## Appendix: A one-reservoir model of the isochronal peak in transient enhanced diffusion

Anneals of equal duration $t$ at different temperatures $T$ give a transient boron diffusion that first rises with $T$ and then falls. A simple model with this behaviour has one reservoir of interstitials, one path to the surface and one boron marker. Its maximum follows in closed form.

### Premises and conventions

Write $\beta=1/kT$, with $k$ the Boltzmann constant. An asterisk marks an equilibrium value.

1. Extended defects at depth $L$ hold $N$ excess interstitials per unit area, with $N=N_0$ at the start. While $N>0$ they pin the local interstitial concentration at $C_p$.
2. The surface holds the concentration at $C_I^*$. The profile between surface and defects is linear, and no flux enters the material below the defects.
3. Free interstitials are left out of the balance for $N$. When $N$ reaches zero, the concentration returns to $C_I^*$ at once.
4. The marker lies at depth $L$, and its diffusivity is $D_B=D_B^*\,C_I/C_I^*$.
5. The supersaturation is $S=C_p/C_I^*$, and its excess is $s=S-1$. The three temperature-dependent quantities are

$$D_B^*=D_0e^{-\beta E_B},\qquad D_IC_I^*=P_0e^{-\beta E_{SD}},\qquad s=s_0e^{\beta E_c}.$$

The energies obey $0<E_c<E_B<E_{SD}$. Thus $E_{SD}$ is the activation energy of the product $D_IC_I^*$, and a positive $E_c$ means that the supersaturation falls on heating.

### Solution

The flux to the surface is $D_I(C_p-C_I^*)/L=D_IC_I^*s/L$. It is constant while defects survive, so

$$N(t)=N_0-\frac{D_IC_I^*s}{L}\,t,\qquad \tau(T)=\frac{N_0L}{D_IC_I^*s}=\frac{N_0L}{P_0s_0}\,e^{\beta(E_{SD}-E_c)},$$

where $\tau$ is the time at which the reservoir is empty.

The transient contribution $\Theta$ is the time integral of $D_B-D_B^*$. The integrand equals $D_B^*s$ up to $\tau$ and zero afterwards. Hence

$$\Theta(T,t)=D_B^*\,s\,\min(t,\tau).$$

The two branches are

$$\Theta=D_0s_0t\,e^{-\beta(E_B-E_c)}\quad(t\le\tau),\qquad
\Theta=\frac{D_0N_0L}{P_0}\,e^{\beta(E_{SD}-E_B)}\quad(t\ge\tau).$$

In the second branch $s$ has cancelled: a larger excess $s$ raises the excess boron diffusivity $D_B-D_B^*$ and shortens the transient by the same factor.

Since $E_{SD}>E_c$, $\tau$ falls as $T$ rises. The first branch therefore applies on the cold side of the temperature $T_p$ at which $\tau(T_p)=t$, and the second on the hot side. The first rises with $T$ because $E_B>E_c$; the second falls because $E_{SD}>E_B$. The maximum is thus at $\tau=t$, and it is a cusp. Solving for the temperature gives

$$kT_p=\frac{E_{SD}-E_c}{\Lambda},\qquad \Lambda=\ln\frac{P_0s_0t}{N_0L}>0.$$

Inserting $T_p$ in either branch gives the height

$$\Theta_p=\frac{D_0N_0L}{P_0}\left(\frac{P_0s_0t}{N_0L}\right)^{(E_{SD}-E_B)/(E_{SD}-E_c)}.$$

A longer anneal lowers the peak temperature, with $dT_p/d\ln t=-T_p/\Lambda$, and raises the peak as a power of $t$ whose exponent lies between 0 and 1.

### Numbers for a long anneal

Consider a model semiconductor that has received a 40 keV Si implant and is annealed for 8 h. The implant enters through two assumed parameters, $N_0=$ 5 × 10¹³ cm⁻² and $L=$ 60 nm. The other parameters are assumed too:

- boron: $D_0=$ 1 cm²/s and $E_B=$ 3.5 eV;
- interstitial transport: $P_0=$ 10²⁶ cm⁻¹ s⁻¹ and $E_{SD}=$ 4.9 eV;
- excess supersaturation: $s_0=$ 10⁻³ and $E_c=$ 1.3 eV.

All results below belong to this model.

The logarithm is $\Lambda=$ 43.7, and the peak lies at $T_p=$ 955.8 K. There $s=$ 7160 and $\Theta_p=$ 7230 nm². The table compares the peak with one colder and one hotter anneal of the same duration.

| $T$ (K) | $\tau$ (h) | Fraction of $N_0$ left | $\Theta$ (nm²) |
|---|---|---|---|
| 900 | 120 | 0.933 | 1380 |
| 956 | 8 | 0 | 7230 |
| 1000 | 1.16 | 0 | 3410 |

In the colder anneal the defects outlast the anneal, and slow boron motion limits $\Theta$. In the hotter one the reservoir empties early, and $\Theta$ is limited by the number of interstitials supplied.

On an Arrhenius plot of $\ln\Theta$ against $\beta$, the slope is $-$2.20 eV on the cold side and $+$1.40 eV on the hot side. The peak height grows as $t^{p}$ with $p=$ 0.389, and the peak temperature falls at a rate of 21.9 K per unit of $\ln t$.

The transient contribution $\Theta$ is plotted on a logarithmic scale against $T$ for anneals of 1, 8 and 64 h, with $N_0$, $L$ and all other parameters held at the values assumed above. On the cold side a longer anneal gives a larger $\Theta$, while on the hot side the curves merge into one branch that does not depend on $t$. As $t$ increases, the cusp moves up this common branch to lower temperature.

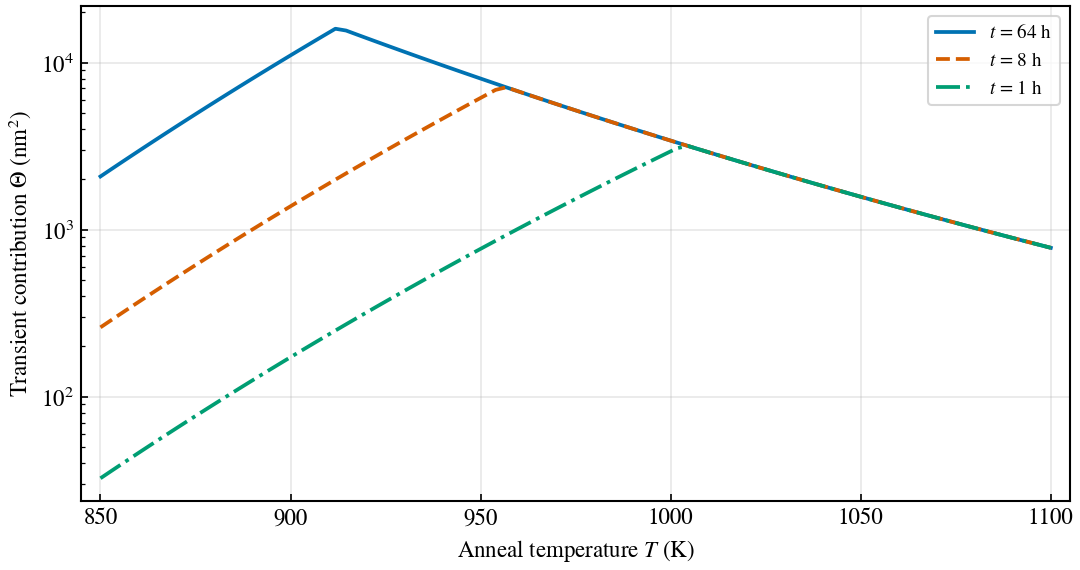

### Comparison with the general statement

The general statement assigns the energy $E_c$ to the full ratio $S$ instead of its excess. It reads: for $S\gg1$ the transient contribution varies as $e^{-(E_B-E_c)/kT}$ while defects survive and as $e^{(E_{SD}-E_B)/kT}$ once they have dissolved, with its peak at $\tau(T)=t$.

To compare the two, set $S=s_0e^{\beta E_c}$ and replace $s$ by $S-1$ in $\Theta$ and $\tau$. The hot branch is unchanged, since the excess cancels there. For the cold branch and the lifetime,

$$\frac{\partial\ln\Theta}{\partial\beta}=-E_B+\frac{S}{S-1}E_c,\qquad
\frac{\partial\ln\tau}{\partial\beta}=E_{SD}-\frac{S}{S-1}E_c.$$

As $S\to\infty$ the first slope tends to $-(E_B-E_c)$, the exponent of the general statement.

The position of the peak needs less. Restrict $T$ to the range in which $S>E_B/(E_B-E_c)$. There the cold branch rises with $T$, and $\tau$ falls with $T$ because $E_{SD}>E_B$. If $\tau=t$ is reached within this range, it is reached once, and $\Theta$ has its maximum over the range there. For the assumed energies the bound on $S$ is 1.59, which the model exceeds at its peak.

The peak temperature $T_p'$ of this version satisfies

$$\frac{E_{SD}-E_c}{kT_p'}=\Lambda+\ln\!\left(1-\frac1S\right),\qquad
T_p'-T_p\simeq\frac{T_p}{S\Lambda},$$

where the second relation is of first order in $1/S$. Numerical solution with the same parameters gives a shift of 0.0031 K. The model with $s=s_0e^{\beta E_c}$ thus has the exponents of the general statement at every $s$, and the two peak temperatures merge as $S\to\infty$.

### Transient part and total diffusion

The total integrated diffusivity is $\Theta+D_B^*t$. On the cold side both terms rise with $T$. On the hot side

$$\frac{\partial}{\partial\beta}\left(\Theta+D_B^*t\right)=(E_{SD}-E_B)\,\Theta-E_B\,D_B^*t.$$

At the cusp $\Theta=sD_B^*t$, so the total also has a local maximum at $T_p$ if $s(T_p)>E_B/(E_{SD}-E_B)$. The bound is 2.50 for the assumed energies, and the model satisfies it. At higher temperatures $\Theta$ continues to fall while $D_B^*t$ grows, so the peak condition $\tau=t$ identifies the maximum of the transient part and a local maximum of the total.